How large can the effective charge be? A bound from entropy production

The question

A current in a metal line pushes dissolved atoms along. The strength of the push is written as an effective charge eZ*. This guide proves a ceiling on it in two ways:

(eZ*)² cD/kT ≤ σ

At each stop marked "Predict", cover the lines below it and work out the next step first.

Conventions

The line runs along x. Its host lattice is at rest, its temperature T is uniform, and there is no magnetic field. One dissolved species moves on interstitial sites with c atoms per volume. All fluxes are counted relative to the host lattice. The other symbols are:

- e > 0 is the elementary charge and k is the Boltzmann constant.
- J is the flux of dissolved atoms, per area and time.
- j is the total electric current density, carried by electrons and dissolved ions together.
- μ is the chemical potential of a neutral dissolved atom, that is, of the ion plus its electrons.
- X = −∂μ/∂x is the chemical force on an atom.
- μₑ is the electrochemical potential of the electrons.
- E = (1/e) ∂μₑ/∂x is the field. Where the chemical part of μₑ is uniform, E equals the electric field.

For weak forces the fluxes are linear in X and E:

(1) J = L (X + eZ*E)
(2) j = M X + σE

Equation (1) defines Z*: the field moves atoms as a chemical force eZ*E would. A negative Z* means motion against E. Equation (2) defines σ as the conductivity at X = 0, that is, at zero chemical force on the atoms.

The diffusivity D is defined by L = cD/kT, and mobile atoms have L > 0. At E = 0, with μ varying through c alone, equation (1) gives J = −(cD/kT)(∂μ/∂c)(∂c/∂x). The coefficient in Fick's law is therefore D multiplied by (c/kT) ∂μ/∂c. The two coincide when μ = constant + kT ln c.

ROUTE 1: THE LEAST DISSIPATION AT A GIVEN FIELD

Step 1. Write the dissipation

Let s be the entropy produced per volume and time. The moving particles are ions of charge ζe, with electrochemical potential μᵢ and flux J, and electrons with flux Jₑ. In isothermal transport at local equilibrium,

Ts = −J ∂μᵢ/∂x − Jₑ ∂μₑ/∂x.

Predict: which two products remain if you use the neutral atom and the total current instead?

Insert μᵢ = μ − ζμₑ:

Ts = −J ∂μ/∂x + (ζJ − Jₑ) ∂μₑ/∂x.

The total current density is j = e(ζJ − Jₑ), so

(3) Ts = JX + jE.

The charge number ζ has dropped out. The flux J is paired with X, and the current j with E.

Step 2. Remove the unknown M

Since (3) pairs each flux with its own force, Onsager's reciprocity theorem applies at local equilibrium without a magnetic field. It equates the two cross coefficients.

Predict: what is M?

The coefficient of E in (1) is eZ*L, so M = eZ*L. A chemical force on the atoms drives an electric current with the same effective charge that describes the push of the field on the atoms. Put (1) and (2) into (3):

(4) Ts = LX² + 2eZ*L XE + σE².

Step 3. Look for the worst case

The second law requires s ≥ 0 for every pair of forces. The first and last terms of (4) cannot lower Ts when L and σ are positive, but the middle term can take either sign.

Predict: hold E fixed and vary X. Where is Ts smallest, and what is the atomic flux there?

The derivative of (4) with respect to X is 2L(X + eZ*E). It vanishes at X = −eZ*E, and L > 0 makes this a minimum. By (1), J = 0 there. The least dissipation at a given field belongs to a line in which the chemical force has stopped the atoms.

Completing the square shows the same thing:

(5) Ts = L (X + eZ*E)² + [σ − (eZ*)²L] E².

Step 4. Read off the bound

At X = −eZ*E the first term of (5) is zero. With E ≠ 0, s ≥ 0 then requires

σ − (eZ*)²L ≥ 0.

With L = cD/kT this is

(eZ*)² cD/kT ≤ σ.

Conversely, if the inequality holds, both terms of (5) are non-negative, so s ≥ 0 for every X and E. The inequality is thus necessary and sufficient within these linear laws.

Step 5. Give the bracket a meaning

Predict: what current flows when the atoms are stopped?

Put X = −eZ*E into (2), with M = eZ*L:

j = [σ − (eZ*)²L] E.

The bracket is the conductivity of the line with blocked atoms. Call it σ_b. The bound says that σ_b cannot be negative: if it were, the blocked line would drive current against the field and deliver work from heat at a single temperature.

Step 6. Put in numbers

Take a model metal line at 500 K with assumed values c = 10²¹ cm⁻³, D = 10⁻⁵ cm²/s and σ = 5 × 10⁶ A/(V m). Solve the bound for the effective charge number:

|Z*| ≤ √[σkT/(e²cD)] = 1160.

It helps to define the used share of the bound,

B = (eZ*)² cD/(kTσ), so that σ_b = σ(1 − B).

For an assumed Z* = −10, B = 7.44 × 10⁻⁵. Blocking the atoms lowers the model's conductivity by this fraction.

Predict: someone reports Z* = −2000 for the same model line, a made-up reading. Can all the values be right together?

They cannot. The reading gives B = 2.97, which exceeds 1, and a blocked conductivity of −9.87 × 10⁶ A/(V m), which is negative. At least one of Z*, c, D, σ and T must be wrong, or a premise of the linear laws has been broken.

Step 5 of Route 1 read the bound as a blocked conductivity that cannot be negative; the plot shows σ_b/σ against Z* for the model line, with T = 500 K, c = 10²¹ cm⁻³, D = 10⁻⁵ cm²/s and σ = 5 × 10⁶ A/(V m) held fixed. The curve is nearly flat at small |Z*|, falls through zero at Z* = −1160, and is well below zero at the made-up reading.

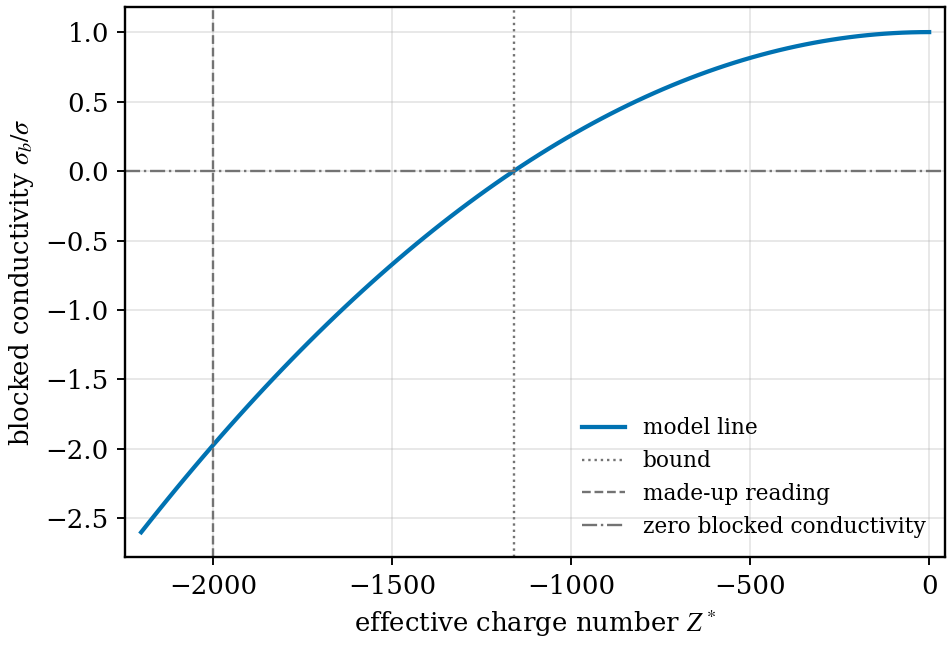

ROUTE 2: COUNTING ATOMS AND CHARGE AT EQUILIBRIUM

This route does not use the dissipation formula, the second law or Onsager's theorem. It starts from reversible microscopic motion and ends with the fact that a mean square cannot be negative.

Step 1. Set up two counters

Let the line have length ℓ and cross-section A. It joins two large blocks at the same temperature T. A counting plane divides the whole into a left and a right side. During a time t, n dissolved atoms and a total charge q cross the plane from left to right. Both numbers can be negative.

Define φ = −μₑ/e, so that E = −∂φ/∂x. Let the left side start with μ_L and φ_L, and the right side with μ_R and φ_R. The drops are

Δ = μ_L − μ_R and V = φ_L − φ_R.

The blocks are so large that the transfers leave their potentials unchanged, and they conduct so well that the full drops fall along the line. In the steady state of a uniform line, X = Δ/ℓ and E = V/ℓ.

Step 2. Compare a motion with its reverse

Each side starts in its own equilibrium. A starting state with total energy U, atom numbers N_L and N_R and charges Q_L and Q_R has a probability proportional to

exp{−[U − μ_L N_L − μ_R N_R − φ_L Q_L − φ_R Q_R]/kT}.

Here U is the sum of the energies of the two sides. The coupling energy across the plane is left out, so U is conserved.

Let the motion lead from state i to state f. Without a magnetic field, the probability of this transition equals that of the reversed one, which starts from f with all motions reversed and ends at i with all motions reversed. If the first transfers n and q, the second transfers −n and −q.

Predict: by what factor do the probabilities of the two starting states differ?

Between i and f, N_L falls by n and N_R rises by n, while Q_L falls by q and Q_R rises by q. The ratio of the starting probabilities, i over f, is therefore exp[(nΔ + qV)/kT]. Summing over all transitions with the same n and q gives

(6) P(n, q) = P(−n, −q) exp(w/kT), w = nΔ + qV.

Transfers down the drops are favoured by a factor that depends on w alone.

Step 3. Turn the symmetry into a response

Write the average number of atoms as ⟨n⟩ = Σ n P(n, q). Rename (n, q) as (−n, −q) and use (6):

⟨n⟩ = −Σ n P(−n, −q) = −⟨n exp(−w/kT)⟩.

Predict: expand this for small drops. What is ⟨n⟩ to first order?

To first order, exp(−w/kT) = 1 − w/kT, so ⟨n⟩ = −⟨n⟩ + ⟨nw⟩/kT. Since w is already of first order, ⟨nw⟩ can be taken at zero drops, marked by a subscript 0:

(7) ⟨n⟩ = [⟨n²⟩₀ Δ + ⟨nq⟩₀ V]/(2kT).

The same steps with q in place of n give

(8) ⟨q⟩ = [⟨nq⟩₀ Δ + ⟨q²⟩₀ V]/(2kT).

The averages of n and q at zero drops vanish, by (6) with w = 0.

Step 4. Match the transport coefficients

Take t long enough for the starting transient to contribute a vanishing share. Then ⟨n⟩ = JAt and ⟨q⟩ = jAt. Set Δ = Xℓ and V = Eℓ, and let g = ℓ/(2kTAt). Comparison with (1) and (2) gives, in the limit of long t,

L = g⟨n²⟩₀
eZ*L = g⟨nq⟩₀
M = g⟨nq⟩₀
σ = g⟨q²⟩₀

The second and third lines prove M = eZ*L. In Route 1 this was taken from Onsager's theorem.

Predict: divide the second line by the first. What does eZ* measure at equilibrium?

It is eZ* = ⟨nq⟩₀/⟨n²⟩₀. This is the slope of the best straight-line estimate of q from n, in the sense of least mean square error. An effective charge tells how much charge crosses, on average, along with each atom when no force acts.

Step 5. Use a mean square

Subtract from q the part estimated from n. What remains is q − eZ*n.

Predict: which inequality follows from the mean square of this remainder?

A mean square cannot be negative:

0 ≤ ⟨(q − eZ*n)²⟩₀ = ⟨q²⟩₀ − 2eZ*⟨nq⟩₀ + (eZ*)²⟨n²⟩₀.

Since ⟨nq⟩₀ = eZ*⟨n²⟩₀, the right side equals ⟨q²⟩₀ − (eZ*)²⟨n²⟩₀. Multiply by g:

0 ≤ σ − (eZ*)²L.

With L = cD/kT,

(eZ*)² cD/kT ≤ σ.

This is the bound again. The share B is now ⟨nq⟩₀²/(⟨n²⟩₀⟨q²⟩₀), the squared correlation coefficient of the two counters. For the model line with Z* = −10 the correlation coefficient is −0.00862. Its minus sign says that atoms crossing to the right tend to accompany a net charge crossing to the left.

Step 6. Test the argument on a small counting model

Let two kinds of independent random events cross the plane. An atom event carries one atom and a charge ze. A charge event carries a charge e and no atom. At zero drops, atom events occur at rate a in each direction, and charge events at rate b in each direction.

Predict: which choice of a, b and z reaches the bound?

For independent events, mean squares grow as the sum of the rates times the squared transfers:

⟨n²⟩₀ = 2at
⟨nq⟩₀ = 2aze t
⟨q²⟩₀ = 2(az² + b)e² t

Hence Z* = z and

B = az²/(az² + b).

With a > 0 and z ≠ 0, the bound is reached when b = 0. Every transferred charge is then tied to an atom, so stopping the atoms stops the current. Any b > 0 keeps B below 1.

The response can be checked as well. Relation (6) is met if the rates to the right and left are a exp(±y/2) for atom events, with y = (Δ + zeV)/kT, and b exp(±eV/2kT) for charge events. The mean atom transfer is 2at sinh(y/2). For small drops it becomes at(Δ + zeV)/kT, which is what (7) gives.

Step 7. Choose the right conductivity

Predict: may σ in the bound be replaced by the blocked conductivity σ_b?

It may not. Since σ_b = σ(1 − B), the condition (eZ*)²L ≤ σ_b would mean B ≤ 1/2. The counting model with z = 1, a = 2 and b = 1, both rates in the same unit, has B = 2/3. It obeys the second law and breaks the altered condition. The σ in the bound belongs to zero chemical force, X = 0, and not to zero atomic flux, J = 0.

WHAT EACH ROUTE ASSUMES

Both routes assume

- a uniform temperature, a host lattice at rest and no magnetic field;
- one mobile dissolved species besides the electrons;
- fluxes linear in X and E, with L > 0;
- D defined by L = cD/kT, and σ defined at X = 0.

Route 1 also assumes

- local equilibrium, so that the dissipation has the form (3);
- the second law, s ≥ 0, for X and E that can be set independently;
- Onsager's reciprocity theorem, M = eZ*L.

Predict: what would be left of Route 1 without reciprocity?

The middle term of (4) would be (eZ*L + M)XE. Minimising over X then gives

(eZ*L + M)² ≤ 4Lσ.

This limits the sum of the cross coefficients. If M were −eZ*L, the left side would vanish and Z* would be free. Non-negative entropy production therefore bounds Z* by itself once reciprocity is added.

Route 2 also assumes

- blocks that start in equilibrium, keep their potentials during the count and take up none of the drops;
- reversible microscopic motion, with equal probabilities for a transition and its reverse;
- a coupling energy across the counting plane that can be left out of the energy balance;
- a probability P(n, q) that varies smoothly with the drops and has finite mean squares;
- a count long enough for a steady state.

Route 2 needs neither the second law nor reciprocity as a separate premise: relation (6) supplies the symmetry of the cross coefficients, and the mean square supplies the sign. In Route 1 the gap between the two sides of the bound is the conductivity of a line with blocked atoms. In Route 2 the same gap is g times the mean square of the charge transfer that the atom count does not account for.